Hydrogen-like centres in the adiabatic strong-field limit

A strong magnetic field holds a bound electron close to a field line, and the electron moves along that line in a one-dimensional potential. The problems below derive the levels of this motion and apply them to a model donor in a semiconductor and to the ion C⁵⁺.

The electron is nonrelativistic, with charge −e and isotropic mass μ. It is attracted by a fixed point charge +Ze in a medium of constant relative permittivity εr. The field B is uniform and points along +z. The spin projection is fixed, so its Zeeman energy shifts the bound levels and the continuum edge alike and is dropped. The digamma function is ψ(x) = d ln Γ(x)/dx, and C = −ψ(1) = 0.5772 is the Euler constant.

Problem 1. One parameter for the field

Show that in suitable units the Hamiltonian contains a single parameter γ, and find how γ scales with Z, μ and εr.

Solution. Take cylindrical coordinates (ρ, φ, z), the distance r = √(ρ² + z²) from the centre and the symmetric gauge, in which the vector potential is azimuthal and has the magnitude Bρ/2. Then

H = p²/(2μ) + eB L_z/(2μ) + e²B²ρ²/(8μ) − κ/r, with κ = Ze²/(4πε₀εr).

Choose the units of length, energy and field

a* = ħ²/(μκ) = a₀ εr/(Z μ/mₑ),
E* = ħ²/(μ a*²) = Eh Z² (μ/mₑ)/εr²,
B* = ħ/(e a*²) = B₀ Z² (μ/mₑ)²/εr². (1)

Here a₀ is the Bohr radius, Eh = 27.21 eV is the Hartree energy, mₑ is the free-electron mass and B₀ = ħ/(e a₀²) = 2.35 × 10⁵ T. With L_z in units of ħ,

H = −(1/2)∇² + (γ/2)L_z + γ²ρ²/8 − 1/r, with γ = B/B*. (2)

The parameter γ equals the cyclotron energy ħeB/μ divided by E*. At a given B it falls as 1/Z², and it rises for a light mass and a large permittivity. The strong-field limit is γ → ∞. Problems 2 to 8 use these scaled units, in which the zero-field levels are −1/(2n²) with n = 1, 2, …

Problem 2. Averaging over the lowest Landau orbital

Reduce (2) to an equation for the motion along the field, and describe its potential near the centre and far from it.

Solution. H commutes with L_z and with the reflection z → −z. Each state therefore has an integer angular momentum m and is even or odd in z. Take m ≤ 0 and write M = |m|. Without the Coulomb term, the transverse motion has the Landau levels γ(k + 1/2) with k = 0, 1, … The orbital with k = 0 is

Φ = √(γ/(2π M!)) s^(M/2) exp(−s/2) exp(imφ), with s = γρ²/2.

Substitution confirms its energy: the kinetic and ρ² terms together give γ(M + 1)/2, and the L_z term gives −γM/2. The sum γ/2 is the continuum edge for each m ≤ 0. We measure the energy E from this edge, so that −E is the binding energy.

Since |Φ|² 2πρ dρ = s^M exp(−s) ds/M!, the average of a function g(ρ) over the orbital is

⟨g⟩ = (1/M!) ∫₀^∞ g(√(2s/γ)) s^M exp(−s) ds.

In particular ⟨ρ²⟩ = 2(M + 1)/γ, so the orbital shrinks as the field grows.

The adiabatic approximation takes the Landau spacing γ to be much larger than the binding energy and keeps the single orbital k = 0. The wave function is then the product Φ f(z). Insert it in the Schrödinger equation, multiply by the complex conjugate of Φ and integrate over the plane. With E = −λ²/2 and λ > 0,

f″ = [λ² − 2U(z)] f, where U(z) = ⟨1/√(ρ² + z²)⟩. (3)

The potential energy is −U. At the centre U has the finite value

U(0) = ⟨1/ρ⟩ = √(γ/2) Γ(M + 1/2)/M!.

Away from the centre, the inequality 0 ≤ 1/|z| − 1/√(ρ² + z²) ≤ ρ²/(2|z|³) gives

0 ≤ 1/|z| − U(z) ≤ ⟨ρ²⟩/(2|z|³). (4)

Equation (3) is thus a one-dimensional Coulomb problem, cut off at a distance of the order of the orbital radius. The cut-off has to be kept for a function with f(0) ≠ 0, because the integral of f²/|z| diverges at the origin.

Problem 3. An even solution near the centre

Find f′/f for an even solution at a point z > 0 that lies far outside the orbital radius but close to the centre on the scale of the bound state.

Solution. Put f(0) = 1 and f′(0) = 0, and integrate (3) once:

f′(z) = ∫₀^z [λ² − 2U(z′)] f(z′) dz′.

Setting f = 1 under the integral gives f′ = λ²z − 2G(z), where

G(z) = ∫₀^z U(z′) dz′ = ⟨arsinh(z/ρ)⟩.

Over this interval f changes by an amount of order z(λ²z + 2G). Setting f = 1, both under the integral and in the denominator of f′/f, therefore causes an error of order z(λ²z + 2G)².

For z much larger than ρ, arsinh(z/ρ) = ln(2z/ρ) + O(ρ²/z²), so we need ⟨ln ρ⟩. Differentiating Γ(1 + M) = ∫₀^∞ s^M exp(−s) ds with respect to M gives ⟨ln s⟩ = ψ(1 + M). From ρ² = 2s/γ it follows that

2⟨ln ρ⟩ = ln 2 − ln γ + ψ(1 + M).

Now choose z = γ^(−1/4) and let γ grow at fixed M. Suppose that λ grows no faster than ln γ, which Problem 6 confirms. Then λ²z, the error z(λ²z + 2G)² and the ratio ⟨ρ²⟩/z² all tend to zero. What remains is

f′/f = −2 ln(2z) − ln γ + ln 2 + ψ(1 + M). (5)

Problem 4. The decaying solution outside the core

Solve (3) where U can be replaced by 1/z, and find f′/f at small z.

Solution. By (4), the integral of 1/z − U from the point z to infinity is at most ⟨ρ²⟩/(4z²). This tends to zero at z = γ^(−1/4), so beyond that point we use

f″ + (2/z − λ²) f = 0.

With x = 2λz and ν = 1/λ this becomes Whittaker's equation,

d²f/dx² + (ν/x − 1/4) f = 0.

The solution that decays at infinity is the Whittaker function with indices ν and 1/2, written here as W(x). At large x it behaves as x^ν exp(−x/2), so the decay length along the field is 1/λ. For ν not a positive integer, its standard expansion at small x is

Γ(1 − ν) W(x) = 1 − x/2 − νx [ln x + ψ(1 − ν) + 2C − 1] + O(x² ln x).

The derivative of the right side with respect to x is −1/2 − ν[ln x + ψ(1 − ν) + 2C], because the derivative of x ln x cancels the −1 in the bracket. Multiply by dx/dz = 2λ and use λν = 1:

f′/f = −λ − 2 ln(2λz) − 2ψ(1 − 1/λ) − 4C. (6)

The terms dropped carry a factor z multiplied by powers of λ, ln z and ψ(1 − ν). They vanish at z = γ^(−1/4) as γ → ∞, provided that λ and ψ(1 − ν) grow no faster than ln γ.

Problem 5. The equation for the even levels

Join the two solutions and count the roots of the resulting equation.

Solution. Both f and f′ are continuous, so (5) and (6) must agree. Each contains the term −2 ln(2z), which cancels, and the matching point drops out. Rearranging gives

ln γ = λ + 2 ln λ + 2ψ(1 − 1/λ) + ln 2 + 4C + ψ(1 + |m|), E = −λ²/2. (7)

Its premises are the single Landau orbital and the limit of large γ at fixed m and fixed level number.

To count the roots, collect the terms that depend on λ in

F(λ) = λ + 2 ln λ + 2ψ(1 − 1/λ).

The derivative is F′ = 1 + 2/λ + 2ψ′(1 − 1/λ)/λ². It is positive, since ψ′(x) is the sum of 1/(x + j)² over j = 0, 1, … The digamma function has poles at 0, −1, −2, …, which correspond to λ = 1, 1/2, 1/3, … Between neighbouring poles F rises from −∞ to +∞, and it does the same between λ = 1 and λ = ∞.

Equation (7) therefore has one root with λ > 1, which is the deepest level. It also has one root in each interval 1/(n + 1) < λ < 1/n, and these are the excited even levels. Each root can be found by bisection in its interval, and each grows with γ.

The field and the angular momentum enter through the combination ln γ − ψ(1 + M). Since ψ(2 + M) − ψ(1 + M) = 1/(1 + M), raising M by one acts like lowering ln γ by 1/(1 + M). A wider orbital binds less strongly, and the lowest level has m = 0.

Problem 6. The even levels as γ → ∞

Find the limiting form of the deepest level and of the excited even levels. Check the assumptions made in Problems 2 to 4.

Solution. For the deepest level λ grows without bound, and ψ(1 − 1/λ) = −C + O(1/λ). Equation (7) becomes

λ + 2 ln λ = ln γ − D + O(1/λ), with D = 2C + ln 2 + ψ(1 + M).

Division by λ shows that λ/ln γ → 1. Hence ln λ − ln ln γ → 0, and up to terms that vanish in the limit,

λ = ln γ − 2 ln ln γ − D.

To leading order the binding energy is

−E ≈ (1/2) ln²γ, (8)

in the sense that the ratio of the two sides tends to 1. The relative correction to λ is of order (ln ln γ)/ln γ.

For an excited even level put 1/λ = n + δ with 0 < δ < 1. As γ grows, the root moves toward the pole at δ = 0, where ψ(1 − n − δ) = 1/δ + O(1). Equation (7) then reads ln γ = 2/δ + O(1), so δ ≈ 2/ln γ and

E = −1/(2(n + δ)²) ≈ −1/(2n²) + 2/(n³ ln γ). (9)

These levels approach the zero-field energies from above.

In both cases λ and ψ(1 − 1/λ) grow no faster than ln γ, as the matching required. The ratio of the binding energy to the Landau spacing, λ²/(2γ), tends to zero, as Problem 2 assumed.

Problem 7. The odd levels

Show that the odd levels of (3) tend to −1/(2n²).

Solution. An odd function has f(0) = 0, so it is enough to solve (3) for z > 0 with this boundary condition. First replace U by 1/z. The decaying solution is W, and by Problem 4 its value at the origin is 1/Γ(1 − ν). This vanishes for ν = n = 1, 2, …, which gives the levels −1/(2n²).

Now restore the cut-off. Because U < 1/z, the min–max principle places the nth odd level above −1/(2n²). At each z, U increases with γ and tends to 1/z, since ρ = √(2s/γ) shrinks at each s.

For a bound function that vanishes linearly at the origin, the integral of f²/z is finite, and the integral of f²U converges to it. Take the first n eigenfunctions of the 1/z problem as trial functions. They give an upper bound on the nth odd level that tends to −1/(2n²). The level is enclosed from both sides, so for each fixed m

E(odd) → −1/(2n²), n = 1, 2, … (10)

Together with (9), this shows that the excited levels form pairs, one even and one odd, with a common limit. The deepest level has no odd partner.

Problem 8. A variational check at finite γ

Solve (3) by the Ritz method for M = 0 and M = 1, without matching. Compare the deepest level for m = 0 with (7) and (8).

Solution. Expand f in 16 Gaussians exp(−bᵢz²), with bᵢ = γ/(5·3^i) and i = 0, 1, …, 15. For a pair of them write p = bᵢ + bⱼ. The overlap and Hamiltonian matrices are

Sᵢⱼ = √(π/p), Hᵢⱼ = (bᵢbⱼ/p) Sᵢⱼ − P_M,

where P_M is the integral of U exp(−pz²) over all z.

To evaluate P_M, use 1/r = (2/√π) ∫₀^∞ exp(−t²r²) dt and the average ⟨exp(−t²ρ²)⟩ = (1 + 2t²/γ)^(−M−1). Integrate over z and substitute u = t/√(p + t²). With w² = 1 − 2p/γ, which is positive for this basis,

P_M = 2 ∫₀¹ (1 − u²)^M (1 − w²u²)^(−M−1) du.

The two cases needed are

P₀ = 2 artanh(w)/w, P₁ = [(1 + w²)P₀ − 2]/(2w²).

The Ritz energies are the roots of det(Hᵢⱼ − E Sᵢⱼ) = 0. Each product Φ f is also a trial function for the three-dimensional Hamiltonian (2). The Ritz binding energies are therefore lower bounds on the binding energies of both (3) and (2).

For the deepest level with m = 0, the binding energies in units of E* are:

γ | λ from (7) | −E from (7) | −E from Ritz | (1/2) ln²γ
100 | 2.843 | 4.041 | 3.744 | 10.60
10⁴ | 5.319 | 14.14 | 14.13 | 42.42
10⁶ | 8.647 | 37.39 | 37.40 | 95.43

In the first row, (7) exceeds the Ritz value by 7.9 %. In the other two rows they differ by less than 1 %. The leading term (8) is more than twice the value from (7) in all three rows, so the applications below use the root of (7).

The root of (7), the Ritz bound and the leading term (8) are compared in the plot, which shows the binding energy of the deepest level with m = 0 against γ on logarithmic axes. The root lies above the Ritz bound at the lower fields and merges with it as γ grows, while the leading term is still far above both at γ = 10⁶. The vertical line marks γ = 118, the scaled field of the ion C⁵⁺ in Problem 10.

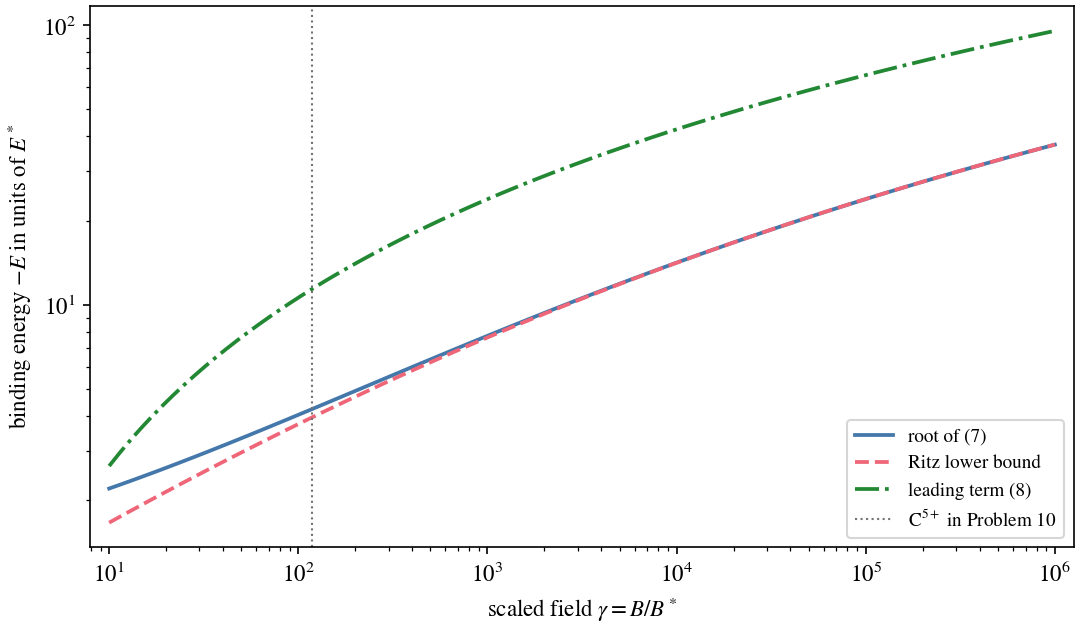

Problem 9. A model donor

Consider a singly charged donor in a model semiconductor with one isotropic, parabolic conduction band. Assume an effective mass μ = 0.015 mₑ and a permittivity εr = 16. Find the binding energy and the size of the deepest state at B = 20 T.

Solution. With Z = 1, the units (1) are

a* = 56.4 nm, E* = 1.59 meV, B* = 0.207 T.

The field corresponds to γ = 96.8. For m = 0 the deepest root of (7) is λ = 2.83, and the binding energy is

E* λ²/2 = 6.38 meV.

The Ritz calculation at this γ gives the lower bound 5.91 meV. At zero field the binding energy is E*/2 = 0.797 meV, so the field raises it by at least the ratio of these two values, 7.41. Each binding energy is measured from the conduction-band edge at the field concerned.

The root-mean-square radius across the field is a*√(2/γ) = 8.11 nm. The decay length along the field is a*/λ = 19.9 nm. Both are smaller than a*, and the transverse one is the smaller of the two. These values belong to the model with the assumed mass and permittivity.

Problem 10. The ion C⁵⁺

Treat C⁵⁺ as one nonrelativistic electron bound to a fixed nucleus with Z = 6, in vacuum, at B = 10⁹ T. Find the deepest levels for m = 0 and m = −1, the first excited even level for m = 0 and the limits of the first two odd levels. Compare the deepest level with that of hydrogen in the same field.

Solution. Here μ = mₑ and εr = 1, so (1) gives

a* = a₀/Z = 8.82 pm,
E* = Z²Eh = 979.6 eV,
B* = Z²B₀ = 8.46 × 10⁶ T.

The scaled field is γ = B/(Z²B₀) = 118, and ln γ = 4.772. Solving (7) in the intervals of Problem 5 and multiplying λ²/2 by E* gives the binding energies below. The last column holds the lower bounds of Problem 8.

Even level | λ | Binding from (7), keV | Binding from Ritz, keV
m = 0, deepest | 2.91 | 4.15 | 3.88
m = −1, deepest | 2.53 | 3.14 | 2.73
m = 0, first excited | 0.723 | 0.256 | 0.253

For the two deepest levels, (7) exceeds the Ritz value by 7.1 % (m = 0) and 15 % (m = −1). The ratio of orbital radius to decay length, λ√⟨ρ²⟩, which tends to zero in the limit used for (7), is 0.38 and 0.47 for these two states. The leading term (8) would give 11.2 keV for both.

By (10), the binding energies of the odd levels of (3) approach Z²Eh/(2n²) from below. The limits are 490 eV for n = 1 and 122 eV for n = 2. The first of these is also the zero-field binding energy of the ion, so the Ritz bound shows that the field strengthens the ground-state binding by a factor of at least 7.91.

Hydrogen in the same field has a scaled field Z² times larger, γ = 4250. Its deepest root is λ = 4.78, for a binding energy of 310 eV. According to (7), the ion is therefore bound 13.4 times as strongly as hydrogen, which is less than the zero-field ratio Z² = 36. The nuclear charge multiplies the energy unit by Z² but divides γ by Z², and the smaller γ lowers λ. The full factor Z² is recovered when the ion is placed in a field Z² times that applied to hydrogen.